# 1/f noise from tunnelling traps in HfO₂ on Si: solution key

## Question

A layer of HfO₂ of thickness $d$ and area $A$ lies on silicon. Traps at depth $x$ from the silicon ($0\le x\le d$) exchange electrons with the silicon by tunnelling, with relaxation time

$$\tau(x)=\tau_0e^{\gamma x},\qquad \tau_{\max}=\tau_0e^{\gamma d}.\tag{1}$$

The trap density $N_t(x)$ counts traps per volume and per energy. $N$ is the number of trapped electrons, $S_N$ its spectrum.

(a) Derive $S_N(f)$ by adding the spectra of single traps, first for uniform $N_t$, then for $N_t=N_0e^{\eta x}$.
(b) Derive the same results from the response of the traps to a shift of their energy.
(c) Evaluate both cases for the model data below.
(d) State what each route assumes.

**Conventions.** $S_N(f)$ is one-sided, so that $\int_0^\infty S_N\,df$ is the variance of $N$, and $\omega=2\pi f$. The silicon is an electron reservoir with Fermi level $E_F$ and temperature $T$. $N_t$ does not depend on energy, $\tau$ depends on depth alone, and integrals over the trap energy $E$ run over all energies. A degeneracy factor of the trap is absorbed in $E$.

**Model data.** The temperature is 300 K and the area is 1 µm². The following are assumed parameters of a model layer: $d$ = 4 nm, $\gamma$ = 6 nm⁻¹, $\tau_0$ = 10⁻¹⁰ s, $N_0$ = 10¹⁸ cm⁻³ eV⁻¹ and, for the graded case, $\eta$ = 0.6 nm⁻¹.

**Result to be shown.** For uniform $N_t$ and $1/\tau_{\max}\ll\omega\ll1/\tau_0$,

$$S_N(f)=\frac{N_t\,kT\,A}{\gamma f}.\tag{2}$$

The spectrum is flat for $\omega\ll1/\tau_{\max}$ and falls as $1/f^2$ for $\omega\gg1/\tau_0$.

## (a) First route: adding the spectra of single traps

**Step 1: one trap.** The occupation $n$ of a trap is 0 or 1. Let the capture rate of an empty trap be $r_c$ and the emission rate of a full one $r_e$. The probability $P$ of being full obeys

$$\frac{dP}{dt}=r_c(1-P)-r_eP=-\frac{P-p}{\tau},\qquad \tau=\frac1{r_c+r_e},\quad p=\frac{r_c}{r_c+r_e}.$$

A trap that is full at time zero is full at time $t$ with probability $p+(1-p)e^{-t/\tau}$. The product $n(0)n(t)$ is 1 if the trap is full at both times and 0 otherwise, so

$$\langle n(0)n(t)\rangle-p^2=p\left[p+(1-p)e^{-t/\tau}\right]-p^2=p(1-p)e^{-t/\tau}.$$

By the Wiener–Khinchin theorem for a stationary process, the one-sided spectrum is four times the cosine transform of this covariance:

$$S_n=4p(1-p)\int_0^\infty e^{-t/\tau}\cos\omega t\,dt=\frac{4p(1-p)\,\tau}{1+\omega^2\tau^2}.\tag{3}$$

**Step 2: sum over energy.** In equilibrium with the silicon, $p=1/(1+e^{(E-E_F)/kT})$. Differentiation gives $p(1-p)=-kT\,\partial p/\partial E$, hence

$$\int p(1-p)\,dE=kT\,[p(-\infty)-p(\infty)]=kT.\tag{4}$$

**Step 3: sum over depth.** The traps are independent, so their spectra add. A slice $dx$ holds $A\,N_t\,dx\,dE$ traps in the energy range $dE$. Equations (3) and (4) give

$$S_N(f)=4kTA\int_0^dN_t(x)\frac{\tau(x)}{1+\omega^2\tau(x)^2}\,dx.\tag{5}$$

**Step 4: uniform density.** From (1), $dx=d\tau/(\gamma\tau)$. The factor $\tau$ cancels, and

$$S_N(f)=\frac{4kTAN_t}{\gamma}\int_{\tau_0}^{\tau_{\max}}\frac{d\tau}{1+\omega^2\tau^2}
=\frac{4kTAN_t}{\gamma\omega}\left[\arctan\omega\tau_{\max}-\arctan\omega\tau_0\right].\tag{6}$$

The three ranges follow from (6):

- For $1/\tau_{\max}\ll\omega\ll1/\tau_0$ the bracket tends to $\pi/2$. With $\omega=2\pi f$ the prefactor becomes $4\cdot\frac{\pi}{2}/(2\pi f)=1/f$, which is (2).
- For $\omega\ll1/\tau_{\max}$ the bracket tends to $\omega(\tau_{\max}-\tau_0)$, so $S_N\to4kTAN_t(\tau_{\max}-\tau_0)/\gamma$, independent of $f$.
- For $\omega\gg1/\tau_0$ the bracket tends to $(1/\tau_0-1/\tau_{\max})/\omega$, so $S_N\to4kTAN_t(1/\tau_0-1/\tau_{\max})/(\gamma\omega^2)$, which falls as $1/f^2$.

**Check by the variance.** Each trap contributes $\int_0^\infty S_n\,df=p(1-p)$, so (6) must integrate to $kTAN_td$. Indeed

$$\int_0^\infty\frac{\arctan\omega\tau_{\max}-\arctan\omega\tau_0}{\omega}\,d\omega=\frac{\pi}{2}\ln\frac{\tau_{\max}}{\tau_0}=\frac{\pi}{2}\gamma d,$$

and multiplication by $4kTAN_t/(2\pi\gamma)$ gives $kTAN_td$.

**Step 5: which depth a frequency reads.** Define the depth $x_\omega$ at which $\omega\tau=1$:

$$x_\omega=\frac1\gamma\ln\frac1{\omega\tau_0}.\tag{7}$$

Then $\omega\tau=e^{\gamma(x-x_\omega)}$, and (5) becomes

$$S_N(f)=\frac{kTA}{\gamma f}\int_0^dN_t(x)\,\frac{\gamma}{\pi\cosh\gamma(x-x_\omega)}\,dx.\tag{8}$$

The weight beside $N_t$ has unit area over the whole $x$ axis, is centred at $x_\omega$ and has full width $2\,\mathrm{arcosh}(2)/\gamma$ at half height. For $1/\tau_{\max}\ll\omega\ll1/\tau_0$ the centre lies inside the layer, many widths $1/\gamma$ from both faces if measured by $\gamma x_\omega=\ln[1/(\omega\tau_0)]\gg1$ and $\gamma(d-x_\omega)=\ln(\omega\tau_{\max})\gg1$, and by (7) it moves deeper as the frequency falls.

**Step 6: graded density.** Let $N_t=N_0e^{\eta x}$ and $\beta=\eta/\gamma$ with $-1<\beta<1$. By (1), $N_t=N_0(\tau/\tau_0)^\beta$. With $u=\omega\tau$, equation (5) becomes

$$S_N(f)=\frac{4kTAN_0}{\gamma\omega}(\omega\tau_0)^{-\beta}\int_{\omega\tau_0}^{\omega\tau_{\max}}\frac{u^\beta}{1+u^2}\,du.$$

For $1/\tau_{\max}\ll\omega\ll1/\tau_0$ the limits tend to 0 and $\infty$. The integral converges at the lower end because $\beta>-1$ and at the upper end because $\beta<1$. The substitution $v=u^2/(1+u^2)$ turns it into a beta function:

$$\int_0^\infty\frac{u^\beta\,du}{1+u^2}=\frac12\Gamma\!\left(\frac{1+\beta}2\right)\Gamma\!\left(\frac{1-\beta}2\right)=\frac{\pi}{2\cos(\pi\beta/2)}.$$

Hence

$$S_N(f)=\frac{kTAN_0}{\gamma f}\,\frac{(\omega\tau_0)^{-\beta}}{\cos(\pi\beta/2)}=\frac{kTA\,N_t(x_\omega)}{\gamma f\cos(\pi\beta/2)}.\tag{9}$$

The spectrum varies as $f^{-(1+\beta)}$. It is steeper than $1/f$ if the density rises away from the silicon and less steep if it falls. For $\beta=0$ equation (9) returns (2).

## (b) Second route: response and dissipation

This route calculates no covariance. It finds how the mean trapped number follows a small disturbance and obtains the noise from the fluctuation–dissipation theorem.

**Step 1: the theorem.** Let the energy of the system change by $-N\,\delta\mu(t)$, which lowers every trap level by $\delta\mu$ relative to the silicon. To first order the mean trapped number changes by

$$\delta N(t)=\int_0^\infty R(t')\,\delta\mu(t-t')\,dt',\qquad \chi''(\omega)=\int_0^\infty R(t)\sin\omega t\,dt.$$

For a system in thermal equilibrium and $\hbar\omega\ll kT$, the theorem gives the one-sided spectrum

$$S_N(f)=\frac{4kT}{\omega}\chi''(\omega).\tag{10}$$

**Step 2: response to a step.** Let $\delta\mu$ be switched on at time zero and then held. The equilibrium occupation at energy $E$ rises by $-(\partial p/\partial E)\,\delta\mu$. Since $p$ goes from 1 at low energy to 0 at high energy, $\int(-\partial p/\partial E)\,dE=1$, and a slice $dx$ finally gains $AN_t\,\delta\mu\,dx$ electrons.

The mean occupation approaches its new value with time constant $\tau$. A change of $\tau$ caused by $\delta\mu$ multiplies a departure from equilibrium that is itself of first order, so it enters at second order and drops out. Thus

$$\delta N(t)=A\,\delta\mu\int_0^dN_t(x)\left(1-e^{-t/\tau(x)}\right)dx.$$

The derivative of the step response, divided by $\delta\mu$, is

$$R(t)=A\int_0^dN_t(x)\frac{e^{-t/\tau(x)}}{\tau(x)}\,dx.\tag{11}$$

**Step 3: uniform density.** With $dx=d\tau/(\gamma\tau)$ and $\frac{d}{d\tau}e^{-t/\tau}=\frac{t}{\tau^2}e^{-t/\tau}$,

$$R(t)=\frac{AN_t}{\gamma}\int_{\tau_0}^{\tau_{\max}}\frac{e^{-t/\tau}}{\tau^2}\,d\tau=\frac{AN_t}{\gamma t}\left(e^{-t/\tau_{\max}}-e^{-t/\tau_0}\right).\tag{12}$$

For $\tau_0\ll t\ll\tau_{\max}$ this is $AN_t/(\gamma t)$, so the traps fill as the logarithm of time.

**Step 4: the loss.** Let $J(a)=\int_0^\infty e^{-at}\,\frac{\sin\omega t}{t}\,dt$. Then $dJ/da=-\omega/(a^2+\omega^2)$ and $J\to0$ for $a\to\infty$, so $J(a)=\arctan(\omega/a)$. Applying this to both terms of (12) gives

$$\chi''(\omega)=\frac{AN_t}{\gamma}\left[\arctan\omega\tau_{\max}-\arctan\omega\tau_0\right].$$

For $1/\tau_{\max}\ll\omega\ll1/\tau_0$ the loss is $\pi AN_t/(2\gamma)$, independent of frequency. Equation (10) then yields

$$S_N(f)=\frac{4kT}{2\pi f}\cdot\frac{\pi AN_t}{2\gamma}=\frac{N_t\,kT\,A}{\gamma f},$$

which is (2). The factor $1/f$ comes from the theorem acting on a constant loss. Outside this range the bracket has the limits listed in part (a), so the flat and the $1/f^2$ parts follow as well.

**Step 5: graded density.** Insert $N_t=N_0(\tau/\tau_0)^\beta$ in (11) and set $s=t/\tau$. In the limit $\tau_0\to0$, $\tau_{\max}\to\infty$ with $N_0\tau_0^{-\beta}$ held fixed,

$$R(t)=\frac{AN_0}{\gamma t}\left(\frac t{\tau_0}\right)^\beta\int_0^\infty s^{-\beta}e^{-s}\,ds=\frac{AN_0}{\gamma t}\left(\frac t{\tau_0}\right)^\beta\Gamma(1-\beta).$$

The sine transform is taken with a damping factor $e^{-\varepsilon t}$:

$$\int_0^\infty t^{\beta-1}e^{-\varepsilon t}\sin\omega t\,dt=\Gamma(\beta)\,\frac{\sin[\beta\arctan(\omega/\varepsilon)]}{(\varepsilon^2+\omega^2)^{\beta/2}}\;\xrightarrow{\ \varepsilon\to0\ }\;\Gamma(\beta)\,\omega^{-\beta}\sin\frac{\pi\beta}2.$$

This holds for $-1<\beta<1$ by analytic continuation in $\beta$, with the limiting value at $\beta=0$. Since $\Gamma(\beta)\Gamma(1-\beta)=\pi/\sin\pi\beta$ and $\sin\pi\beta=2\sin(\pi\beta/2)\cos(\pi\beta/2)$,

$$\chi''(\omega)=\frac{AN_0}{\gamma}(\omega\tau_0)^{-\beta}\frac{\pi}{2\cos(\pi\beta/2)}.$$

With (10) this is (9).

## (c) Numbers for the model layer

The longest relaxation time is $\tau_{\max}$ = 2.65 s. The corner frequencies are $1/(2\pi\tau_{\max})$ = 0.0601 Hz and $1/(2\pi\tau_0)$ = 1.59 × 10⁹ Hz. Both frequencies in the table lie between them.

The full spectrum (6) follows the $1/f$ law (2) well inside the two corner frequencies and drops below it on either side, where it levels off at low $f$ and steepens to $1/f^2$ at high $f$. Both are plotted for the uniform layer with $N_t=N_0$ = 10¹⁸ cm⁻³ eV⁻¹, $d$ = 4 nm, $\gamma$ = 6 nm⁻¹, $\tau_0$ = 10⁻¹⁰ s, $A$ = 1 µm² and $T$ = 300 K; the vertical lines mark the corner frequencies.

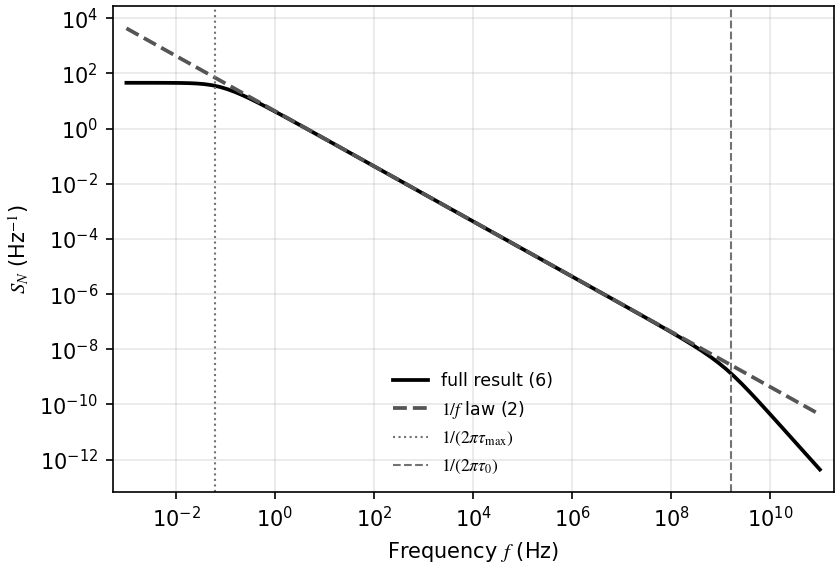

The graded case has $\beta$ = 0.10, so its spectrum varies as $f^{-(1+\beta)}$ with exponent $1+\beta$ = 1.10. The uniform case has $N_t=N_0$.

| $f$ (Hz) | $x_\omega$ (nm) | $S_N$ uniform, from (2) (Hz⁻¹) | $S_N$ graded, from (9) (Hz⁻¹) |
|---|---|---|---|
| 100 | 2.76 | 0.0431 | 0.229 |
| 10000 | 2.00 | 4.31 × 10⁻⁴ | 0.00145 |

From the first row to the second the uniform spectrum falls by a factor of 100 and the graded one by 158.

For the uniform layer, (6) lies below (2) by the fraction $\frac2\pi\left[\arctan\frac1{\omega\tau_{\max}}+\arctan\omega\tau_0\right]$. At 100 Hz this fraction is 3.8 × 10⁻⁴.

The weight in (8) has a full width at half height of 0.439 nm. If (2) is used to infer a density from the graded spectrum, the result is $\gamma fS_N/(kTA)=N_t(x_\omega)/\cos(\pi\beta/2)$, which is 1.012 times the local density.

The condition on (10) is met: at 10000 Hz, $\hbar\omega/kT$ = 1.6 × 10⁻⁹.

## (d) What each route assumes

**Both routes** assume that

- each trap exchanges electrons with the silicon alone and relaxes with a single time constant;
- this time follows (1) and does not depend on the trap energy;
- the trap density does not depend on energy;
- the occupation of one trap does not influence another.

**The first route** further assumes that each trap is a stationary two-state process with constant rates. Thermal equilibrium enters in (4) alone. In a steady state with another occupation $p(E)$, the same at every depth, the derivation stands with $kT$ replaced by $\int p(1-p)\,dE$.

**The second route** further assumes thermal equilibrium, a linear response and $\hbar\omega\ll kT$, because (10) requires them. It does not use the variance $p(1-p)$. From the occupation function it takes just the end values 1 and 0, and the factor $kT$ comes from the theorem.

**The exponent** of the spectrum rests on the depth profile in both routes. Uniform density gives $1/f$, and $N_t\propto e^{\eta x}$ with $|\eta|<\gamma$ gives $f^{-(1+\eta/\gamma)}$, each for $1/\tau_{\max}\ll\omega\ll1/\tau_0$.